# Stochastic window between missing and bridging cliffs

Trenches that are too narrow fail by staying closed, and trenches that are too wide fail by merging with their neighbours. If each failure rate is exponential in the trench width, two log slopes and the width and rate at the crossing fix both the width with the fewest failures and the range of widths that meets a rate limit.

## 1. Premises and conventions

**Geometry.** A block is a set of parallel trenches at fixed pitch $P$, all with the same mean width $w$. This width is measured in the hard mask, after resist descum and hard-mask etch. The wall between neighbouring trenches has width $P-w$, so widening the trenches thins the walls by the same amount.

**Failures.** Each trench is divided into segments of one fixed length.

- A *missing* failure is a segment in which the hard mask has not been opened.
- A *bridging* failure is a broken wall that joins two trenches. Each wall is assigned to the trench on its left, so that no failure is counted twice.

The rates $p_m$ and $p_b$ are the expected numbers of missing and bridging failures per segment. They are dimensionless.

**Rate laws.** The descum and etch recipes are held fixed. At a reference width $w_r$ the two rates are $M>0$ and $B>0$, and over the widths considered

$$
p_m(w)=M\,e^{-a(w-w_r)},\qquad p_b(w)=B\,e^{\,b(w-w_r)},\qquad a>0,\; b>0 .
$$

The slopes $a$ and $b$ are in inverse length and refer to natural logarithms. A width increase of $\ln 10/a$ lowers the missing rate by a factor of ten, and a width increase of $\ln 10/b$ raises the bridging rate by a factor of ten.

**Limit.** Each of the two rates must lie below the same limit $p_*>0$. Section 5 treats the different requirement that their sum lies below $p_*$.

## 2. Moving the origin to the crossing

The rates are equal at the width $w_0$ for which

$$
M\,e^{-a(w_0-w_r)}=B\,e^{\,b(w_0-w_r)} .
$$

Dividing by $B\,e^{-a(w_0-w_r)}$ gives $M/B=e^{(a+b)(w_0-w_r)}$, and the logarithm gives

$$
w_0=w_r+\frac{\ln(M/B)}{a+b}.
$$

There is one crossing, because $p_m$ falls strictly and $p_b$ rises strictly with $w$. The common rate there is

$$
p_0=M\,e^{-a(w_0-w_r)}=M\left(\frac{M}{B}\right)^{-a/(a+b)}=M^{\,b/(a+b)}\,B^{\,a/(a+b)} .
$$

Now let $u=w-w_0$ be the width offset from the crossing, positive for wider trenches. Substituting $w-w_r=(w_0-w_r)+u$ into both laws leaves

$$
p_m(u)=p_0\,e^{-au},\qquad p_b(u)=p_0\,e^{\,bu}.
$$

The four constants $M,B,a,b$ have been reduced to $p_0,a,b$ and a choice of origin.

## 3. The offset with the fewest failures

The expected number of failures of either kind per segment is the sum

$$
T(u)=p_0\left(e^{-au}+e^{\,bu}\right).
$$

Expectations add whether or not the two kinds of failure are independent. The first two derivatives are

$$
T'(u)=p_0\left(-a\,e^{-au}+b\,e^{\,bu}\right),\qquad
T''(u)=p_0\left(a^2e^{-au}+b^2e^{\,bu}\right)>0 .
$$

Since $T''>0$ everywhere, $T$ is strictly convex, and a zero of $T'$ is its unique minimum. Setting $T'=0$ gives $b\,e^{\,bu}=a\,e^{-au}$, hence $e^{(a+b)u}=a/b$ and

$$
\boxed{\,u_{\min}=\frac{\ln(a/b)}{a+b}\,}
$$

The minimum is at the crossing if $a=b$. If the missing cliff is steeper, $a>b$, it lies at wider trenches, and if the bridging cliff is steeper it lies at narrower ones. At the minimum the rates obey $p_b/p_m=a/b$, so the failure with the shallower slope is the more frequent one.

**Value of the minimum.** Let $s=a/(a+b)$, so that $1-s=b/(a+b)$ and $a/b=s/(1-s)$. Then

$$
e^{-au_{\min}}=\left(\frac{1-s}{s}\right)^{s},\qquad
e^{\,bu_{\min}}=\frac{s}{1-s}\,e^{-au_{\min}} .
$$

Adding the two terms and using $1+s/(1-s)=1/(1-s)$,

$$
T_{\min}=\frac{p_0}{1-s}\left(\frac{1-s}{s}\right)^{s}
=p_0\,s^{-s}(1-s)^{-(1-s)}=p_0\,e^{H(s)},
$$

$$
H(s)=-s\ln s-(1-s)\ln(1-s).
$$

Both terms of $H$ are positive for $0<s<1$. Its derivative $H'(s)=\ln[(1-s)/s]$ is positive below $s=1/2$ and negative above it, so the largest value is $H(1/2)=\ln 2$. Therefore

$$
p_0<T_{\min}\le 2p_0 ,
$$

with equality on the right for $a=b$. Whatever the slopes, the crossing rate fixes the lowest attainable total to within a factor of two.

## 4. The window with both rates below the limit

Define $\Lambda=\ln(p_*/p_0)$. Taking logarithms, which preserves the order of positive numbers, turns the two requirements into

$$
p_0e^{-au}<p_*\;\Longleftrightarrow\;u>-\frac{\Lambda}{a},
\qquad
p_0e^{\,bu}<p_*\;\Longleftrightarrow\;u<\frac{\Lambda}{b}.
$$

The first inequality is the missing edge of the window and the second is the bridging edge. Both hold on the open interval

$$
-\frac{\Lambda}{a}<u<\frac{\Lambda}{b},
$$

whose width is

$$
\boxed{\,W=\left(\frac1a+\frac1b\right)\ln\frac{p_*}{p_0}\,,\qquad p_*>p_0\,}
$$

**Existence.** The interval is non-empty exactly when $-\Lambda/a<\Lambda/b$, that is, when $\Lambda(1/a+1/b)>0$. Because $a$ and $b$ are positive, this means $\Lambda>0$, or $p_*>p_0$. The same follows directly from the rates: if $p_*\le p_0$, every $u\ge0$ has $p_b\ge p_0\ge p_*$ and every $u\le0$ has $p_m\ge p_0\ge p_*$, so no width passes.

**Two ways to widen the window.** Multiplying $p_0$ by a factor $f$ at fixed slopes changes $\Lambda$ by $-\ln f$. As long as the window stays open, its width changes by $-(1/a+1/b)\ln f$. A tenfold reduction of the crossing rate thus adds $(1/a+1/b)\ln 10$. At fixed $p_0<p_*$, a smaller $a$ or $b$ also widens the window, since each edge lies at a distance $\Lambda/a$ or $\Lambda/b$ from the crossing.

**Centre and minimum.** The midpoint of the window is

$$
u_c=\frac{\Lambda}{2}\left(\frac1b-\frac1a\right).
$$

It maximises the distance to the nearer edge and, for $a\neq b$, depends on $p_*$. The offset $u_{\min}$ minimises the total and does not depend on $p_*$. It lies inside the window when $\Lambda>-a\,u_{\min}$ and $\Lambda>b\,u_{\min}$. For $a>b$ the second condition is the binding one, because then $u_{\min}>0$.

## 5. If the limit applies to the sum

Suppose that $T(u)<p_*$ is required instead. As $T$ is strictly convex and grows without bound on both sides, the allowed offsets form one interval, which exists when $p_*>T_{\min}=p_0e^{H(s)}$. Call its width $W_T$.

Two comparisons bound it without solving for its edges:

1. If $T<p_*$, each positive term is below $p_*$. The sum window therefore lies inside the window of section 4. At an edge of the latter one term equals $p_*$ and the other is positive, so $T>p_*$ there and $W_T<W$.
2. If both rates are below $p_*/2$, their sum is below $p_*$. For $p_*>2p_0$ this smaller window exists and has the width $W-(1/a+1/b)\ln2$. At each of its edges one rate equals $p_*/2$ and the other is below it, so $T<p_*$ there and the sum window extends further.

Together, for $p_*>2p_0$,

$$
W-\left(\frac1a+\frac1b\right)\ln 2<W_T<W .
$$

## 6. Edge placement errors between blocks

Let the edges of the trenches in a block be displaced by $e_L$ (left edges) and $e_R$ (right edges), both positive to the right. The width offset of the block is then

$$
u=m+\xi,\qquad \xi=e_R-e_L,
$$

where $m$ is the offset averaged over blocks. A common displacement $e_L=e_R$, such as a rigid overlay shift, cancels from $\xi$ and leaves both rates unchanged.

Take $e_L$ and $e_R$ as independent Gaussian variables of zero mean and equal standard deviation $s_e$. Their difference is Gaussian with zero mean and variance

$$
\sigma^2=2s_e^2 .
$$

The exponential laws are taken to hold over the whole distribution. The block-averaged missing rate contains the mean of $e^{-a\xi}$. Completing the square,

$$
-a\xi-\frac{\xi^2}{2\sigma^2}=-\frac{(\xi+a\sigma^2)^2}{2\sigma^2}+\frac{a^2\sigma^2}{2},
$$

and the shifted Gaussian integrates to one. Replacing $-a$ by $b$ gives the bridging average in the same way:

$$
\langle p_m\rangle=p_0\,e^{-am+a^2\sigma^2/2},\qquad
\langle p_b\rangle=p_0\,e^{\,bm+b^2\sigma^2/2}.
$$

These are again two exponentials with slopes $a$ and $b$. Equating them gives $(a+b)m=(a^2-b^2)\sigma^2/2$, so the new crossing is at

$$
m_0=\frac{(a-b)\sigma^2}{2},
$$

and the rate there is

$$
p_\sigma=p_0\,e^{-a(a-b)\sigma^2/2+a^2\sigma^2/2}=p_0\,e^{\,ab\sigma^2/2}.
$$

The results of sections 3 and 4 now apply with $p_0$ replaced by $p_\sigma$ and offsets counted from $m_0$. The total is least at $m_{\min}=m_0+\ln(a/b)/(a+b)$. The averaged rates are both below $p_*$ for

$$
-\frac{\Lambda}{a}+\frac{a\sigma^2}{2}<m<\frac{\Lambda}{b}-\frac{b\sigma^2}{2},
$$

a window of width

$$
W_\sigma=\left(\frac1a+\frac1b\right)\left(\Lambda-\frac{ab\sigma^2}{2}\right)=W-\frac{(a+b)\sigma^2}{2}.
$$

The steeper cliff loses more, since each edge moves inward by its own slope times $\sigma^2/2$. The window is open when $\Lambda>ab\sigma^2/2$. With $\sigma^2=2s_e^2$ this becomes

$$
s_e<\sqrt{\frac{\Lambda}{ab}} .
$$

## 7. From etched width to resist width

Let descum widen each trench by $\beta_d$ and let the hard-mask etch narrow it by $\beta_e$, both independent of the width. A resist trench of width $v$ before descum then becomes

$$
w=v+\beta_d-\beta_e,\qquad\text{so}\qquad v=w-\beta_d+\beta_e .
$$

Every edge and target shifts by the same constant, and the window has the same width in $v$ as in $w$.

## 8. Numerical illustration

Consider a model trench layer after descum and hard-mask etch. All its parameters are assumed:

- slopes $a$ = 3 $\mathrm{nm^{-1}}$ and $b$ = 2 $\mathrm{nm^{-1}}$;
- at the etched width $w_r$ = 16 nm, rates per segment of $M$ = 4 × 10⁻¹¹ (missing) and $B$ = 10⁻¹² (bridging);
- an edge placement error of $s_e$ = 0.35 nm per edge between blocks;
- a descum widening $\beta_d$ = 1.0 nm and an etch narrowing $\beta_e$ = 2.5 nm.

The limit for each rate is set to $p_*$ = 10⁻¹⁰ per segment.

**Crossing.** Section 2 gives $w_0$ = 16.74 nm and $p_0$ = 4.37 × 10⁻¹². The limit exceeds $p_0$, so a window exists, with $\Lambda$ = 3.13.

**Fewest failures.** The total is least at $u_{\min}$ = 0.0811 nm, which is an etched width of 16.82 nm. The total there is 8.57 × 10⁻¹² per segment.

**Window for uniform blocks.** The missing edge is at $w$ = 15.69 nm and the bridging edge at $w$ = 18.30 nm. The width is $W$ = 2.61 nm. If the limit applied to the sum of the rates, the numerical roots of $T(u)=p_*$ would give $W_T$ = 2.61 nm, within the bounds of section 5.

The plot below shows both rates and their sum for uniform blocks against the etched width, with $a$ = 3 $\mathrm{nm^{-1}}$, $b$ = 2 $\mathrm{nm^{-1}}$, and $M$ = 4 × 10⁻¹¹ and $B$ = 10⁻¹² at $w_r$ = 16 nm. The window lies between the widths at which the falling missing rate and the rising bridging rate cross the limit $p_*$ = 10⁻¹⁰. Near these edges the sum is almost equal to the larger rate, so $W_T$ is only slightly smaller than $W$.

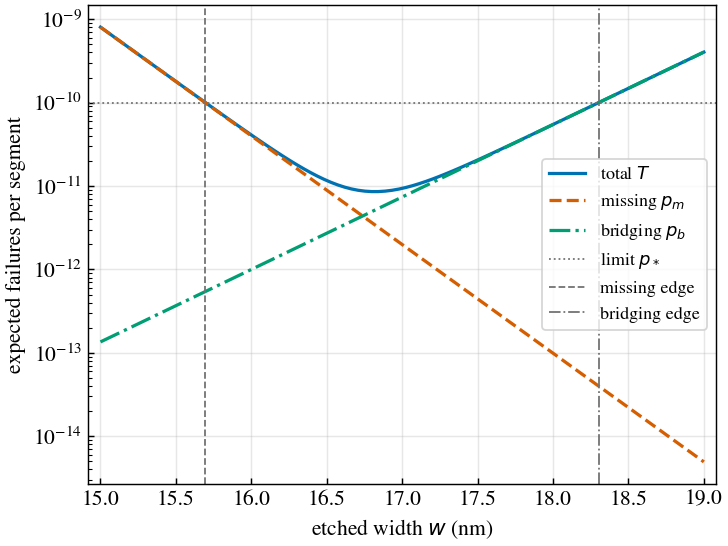

**Window with edge placement errors.** The variance is $\sigma^2$ = 0.245 $\mathrm{nm^2}$. The missing edge moves to 16.06 nm and the bridging edge to 18.06 nm, which leaves $W_\sigma$ = 2.00 nm for the mean etched width. The window would close at $s_e$ = 0.722 nm.

**Resist target.** The centre of the remaining window is at an etched width of 17.06 nm. Before descum this corresponds to a resist trench of 18.56 nm. With this target, the mean width may drift by 0.998 nm in either direction before one of the block-averaged rates reaches the limit.